# Charge-flow sum rules and recombination of distributed polarisabilities

A distributed description assigns each site $a$ of a molecule a charge and a dipole that respond to the potential at every site $b$. Two statements are derived here. Charge conservation forces sums of the charge-flow polarisabilities to vanish, and the site responses recombine into a molecular dipole polarisability that does not depend on the origin.

## Premises and conventions

1. The nuclei are fixed, the number of electrons $N$ is fixed, and the electronic ground state $|0\rangle$ is non-degenerate. The field is static and weak enough for linear response. The states $|n\rangle$ with energies $E_n$ form a complete orthonormal set of $N$-electron states; a continuum is included by integration.
2. Site $a$ has position $\mathbf R^a$ and a weight function $w_a(\mathbf r)$, with $\sum_a w_a(\mathbf r)=1$ everywhere. The weights are attached to the molecule and move with it.
3. The elementary charge is $e>0$. The electronic site operators are
$$\hat q^a=-e\sum_{i=1}^N w_a(\mathbf r_i),\qquad \hat\mu^a_x=-e\sum_{i=1}^N w_a(\mathbf r_i)\,(x_i-R^a_x).$$
Fixed nuclei add constants to these operators, and constants do not respond.

The letters $x,y$ stand for any Cartesian components. The indices $t,u$ run over the site charge $q$ and the dipole components, so $\hat Q^a_q=\hat q^a$ and $\hat Q^a_x=\hat\mu^a_x$.

Summing over sites with $\sum_a w_a=1$ gives two operator relations:
$$\sum_a\hat q^a=-eN\,\hat 1,\tag{1}$$
$$\sum_a\left(\hat\mu^a_x+R^a_x\hat q^a\right)=-e\sum_i x_i\equiv\hat M_x.\tag{2}$$
In (2) the terms containing $R^a_x$ cancel site by site.

## Step 1: linear response

Let a Hermitian perturbation $\hat V$ act on the molecule. First-order perturbation theory, with $\langle 0|1\rangle=0$, gives the correction
$$|1\rangle=-\sum_{n\neq0}|n\rangle\frac{\langle n|\hat V|0\rangle}{E_n-E_0}.$$
The expectation value of a Hermitian operator $\hat A$ changes by $\langle0|\hat A|1\rangle+\langle1|\hat A|0\rangle$, so
$$\Delta\langle\hat A\rangle=-((\hat A,\hat V)),$$
$$((\hat A,\hat B))=\sum_{n\ne0}\frac{\langle0|\hat A|n\rangle\langle n|\hat B|0\rangle+\langle0|\hat B|n\rangle\langle n|\hat A|0\rangle}{E_n-E_0}.\tag{3}$$
The bracket is linear in each argument and symmetric under their exchange.

For site potentials $V^b_q$ and potential gradients $V^b_y$, the perturbation is $\hat V=\sum_{b,u}\hat Q^b_uV^b_u$. Linearity then gives
$$\Delta Q^a_t=-\sum_{b,u}\alpha^{ab}_{t,u}V^b_u,\qquad \alpha^{ab}_{t,u}=((\hat Q^a_t,\hat Q^b_u)).\tag{4}$$
Symmetry of the bracket means $\alpha^{ab}_{t,u}=\alpha^{ba}_{u,t}$.

## Step 2: the sum rules

Sum (4) over $b$ with $u=q$ and insert (1):
$$\sum_b\alpha^{ab}_{t,q}=((\hat Q^a_t,-eN\hat1))=-eN\,((\hat Q^a_t,\hat1)).$$
Every term of the last bracket contains $\langle n|\hat1|0\rangle$ or $\langle0|\hat1|n\rangle$ with $n\neq0$. Both vanish by orthogonality. Hence, for every site $a$ and every $t$,
$$\boxed{\sum_b\alpha^{ab}_{t,q}=0}\tag{5}$$
The exchange symmetry gives the partner rule
$$\sum_a\alpha^{ab}_{q,u}=0.\tag{6}$$

The two rules have distinct physical contents. Rule (5) says that the same potential added at all sites induces nothing. Rule (6) says that the induced site charges add up to zero.

## Step 3: recombination

A uniform field $\mathbf F$ has the potential $\phi(\mathbf r)=\phi_0-\mathbf F\cdot\mathbf r$. At site $b$ this means $V^b_q=\phi_0-\mathbf F\cdot\mathbf R^b$ and $V^b_y=-F_y$. By (1) and (2) the perturbation is
$$\hat V=-eN\phi_0\,\hat1-\sum_y\hat M_yF_y.$$
The constant induces nothing, so $\Delta M_x=\sum_y((\hat M_x,\hat M_y))F_y$. The molecular polarisability, defined by $\Delta M_x=\sum_y\alpha_{xy}F_y$, is therefore $\alpha_{xy}=((\hat M_x,\hat M_y))$.

Insert (2) in both arguments and multiply out:
$$\boxed{\alpha_{xy}=\sum_{ab}\left[\alpha^{ab}_{x,y}+R^a_x\,\alpha^{ab}_{q,y}+\alpha^{ab}_{x,q}\,R^b_y+R^a_x\,\alpha^{ab}_{q,q}\,R^b_y\right]}\tag{7}$$

## Step 4: independence of origin

Move the origin so that every position changes by the same vector, $\mathbf R^a\to\mathbf R^a+\mathbf d$ and $\mathbf r_i\to\mathbf r_i+\mathbf d$. The site operators contain the differences $\mathbf r_i-\mathbf R^a$ and weights that move with the molecule, so all $\alpha^{ab}_{t,u}$ keep their values. The right side of (7) changes by
$$d_x\sum_{ab}\alpha^{ab}_{q,y}+d_y\sum_{ab}\alpha^{ab}_{x,q}+d_x\sum_{ab}\alpha^{ab}_{q,q}R^b_y+d_y\sum_{ab}R^a_x\alpha^{ab}_{q,q}+d_xd_y\sum_{ab}\alpha^{ab}_{q,q}.$$
The first and third terms vanish by (6), summing over $a$ first. The second, fourth and fifth vanish by (5), summing over $b$ first. Thus $\alpha_{xy}$ is independent of origin. Neutrality of the molecule was not used.

## Step 5: two sites on the $z$ axis

Let the sites lie at $z_1$ and $z_2=z_1+L$. For two sites, (5) and (6) leave one independent charge-flow constant,
$$\kappa=\alpha^{11}_{q,q}=\alpha^{22}_{q,q}=-\alpha^{12}_{q,q}=-\alpha^{21}_{q,q},$$
and one mixed constant per site, $\beta_a=\alpha^{a2}_{z,q}=-\alpha^{a1}_{z,q}$.

The charge–charge part of (7) is $\kappa(z_1^2-2z_1z_2+z_2^2)=\kappa L^2$. Each of the two mixed parts is $(\beta_1+\beta_2)(z_2-z_1)$. Therefore
$$\alpha_{zz}=\sum_{ab}\alpha^{ab}_{z,z}+2L(\beta_1+\beta_2)+\kappa L^2.\tag{8}$$

## Numerical illustration: a two-site model of the process gas HCl

Site 1 is Cl and site 2 is H, at an assumed distance $L=$ 1.3 Å. The model treats two independent electrons of opposite spin in one orbital and freezes all others. Its orthonormal real basis has two orbitals on Cl, $|c\rangle$ and $|d\rangle$, and one on H, $|h\rangle$.

All model parameters are assumed:

- The orbital energies are 0 for $c$, $\varepsilon_d=$ 12 eV and $\varepsilon_h=$ 4 eV.
- The couplings are $\langle c|H|h\rangle=-t_1$ and $\langle d|H|h\rangle=-t_2$, with $t_1=$ 2.5 eV and $t_2=$ 3 eV. The $c$–$d$ coupling is zero.
- The local dipole length on Cl is $s=\langle c|z-z_1|d\rangle=$ 0.6 Å. All other matrix elements of $z$ relative to the site positions are zero.

Per electron, the site operators are $\hat q^1=-e(|c\rangle\langle c|+|d\rangle\langle d|)$, $\hat q^2=-e|h\rangle\langle h|$, $\hat\mu^1_z=-es(|c\rangle\langle d|+|d\rangle\langle c|)$ and $\hat\mu^2_z=0$. They satisfy (1) and (2), so the results above apply.

**Orbitals.** The first two rows of the eigenvalue equation give the unnormalised amplitudes of orbital $k$:
$$(c_k,d_k,h_k)\propto\left(-\frac{t_1}{E_k},\;-\frac{t_2}{E_k-\varepsilon_d},\;1\right).$$
The orbital energies are −1.34 eV, 4.29 eV and 13.1 eV. The lowest orbital is doubly occupied.

**Site responses.** Each electron contributes (3) with real orbitals, so the pair gives
$$\alpha^{ab}_{t,u}=4\sum_{k=1,2}\frac{\langle0|\hat Q^a_t|k\rangle\langle k|\hat Q^b_u|0\rangle}{E_k-E_0}.$$
Here the matrix elements and energies are those of one electron. Division by $4\pi\varepsilon_0$ gives the following values.

| Response divided by $4\pi\varepsilon_0$ | Value | Unit |
|---|---:|---|
| $\alpha^{11}_{q,q}$ | 1.61 | Å |
| $\alpha^{12}_{q,q}$ | −1.61 | Å |
| $\alpha^{22}_{q,q}$ | 1.61 | Å |
| $\alpha^{11}_{z,q}$ | −0.231 | Å² |
| $\alpha^{12}_{z,q}$ | 0.231 | Å² |
| $\alpha^{11}_{z,z}$ | 1.19 | Å³ |

The charge-flow entries cancel in pairs, as (5) requires.

**Recombination.** Since $\hat\mu^2_z=0$, (8) has three contributions:

| Term divided by $4\pi\varepsilon_0$ | Value (Å³) |
|---|---:|
| $\alpha^{11}_{z,z}$ | 1.19 |
| $2L\beta_1$ | 0.600 |
| $\kappa L^2$ | 2.72 |
| $\alpha_{zz}$ | 4.51 |

Evaluating all terms of (7) with Cl at $z_1=$ 10 Å instead of at the origin gives 4.51 Å³, the same polarisability.

Step 5 is illustrated by plotting the three terms of (8) and their sum against $L$, with $\varepsilon_d=$ 12 eV, $\varepsilon_h=$ 4 eV, $t_1=$ 2.5 eV, $t_2=$ 3 eV and $s=$ 0.6 Å held fixed. The local dipole term is constant, the mixed term grows linearly and the charge-flow term quadratically. Charge flow overtakes the local dipole term at $L=$ 0.86 Å and is the largest contribution at the marked model distance.

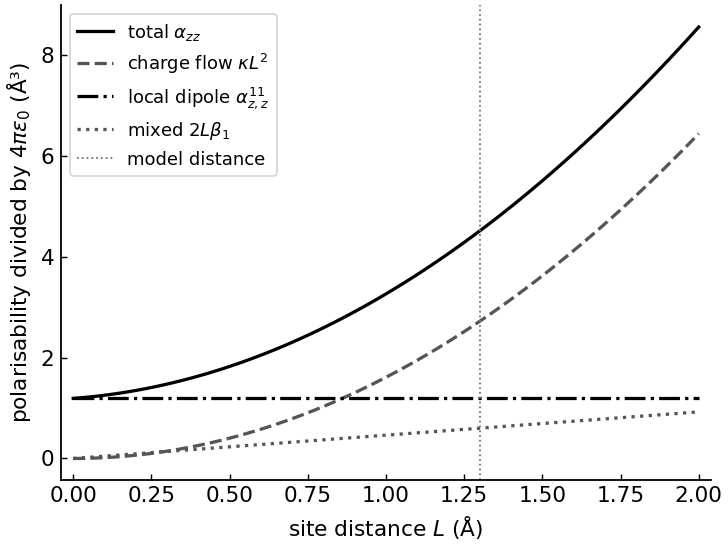

**Independent check.** In a field $F$ along $z$, the one-electron Hamiltonian gains $eFz$. Since the total energy obeys $dE/dF=-\langle\hat M_z\rangle$, the polarisability is $-d^2E/dF^2$. With $E_0(F)$ the lowest orbital energy, its central difference for two electrons is
$$\alpha_{zz}\simeq-2\,\frac{E_0(F)+E_0(-F)-2E_0(0)}{F^2}.$$
At $eF=$ 0.001 eV/Å this gives $\alpha_{zz}/(4\pi\varepsilon_0)=$ 4.51 Å³, in agreement with the recombined site responses.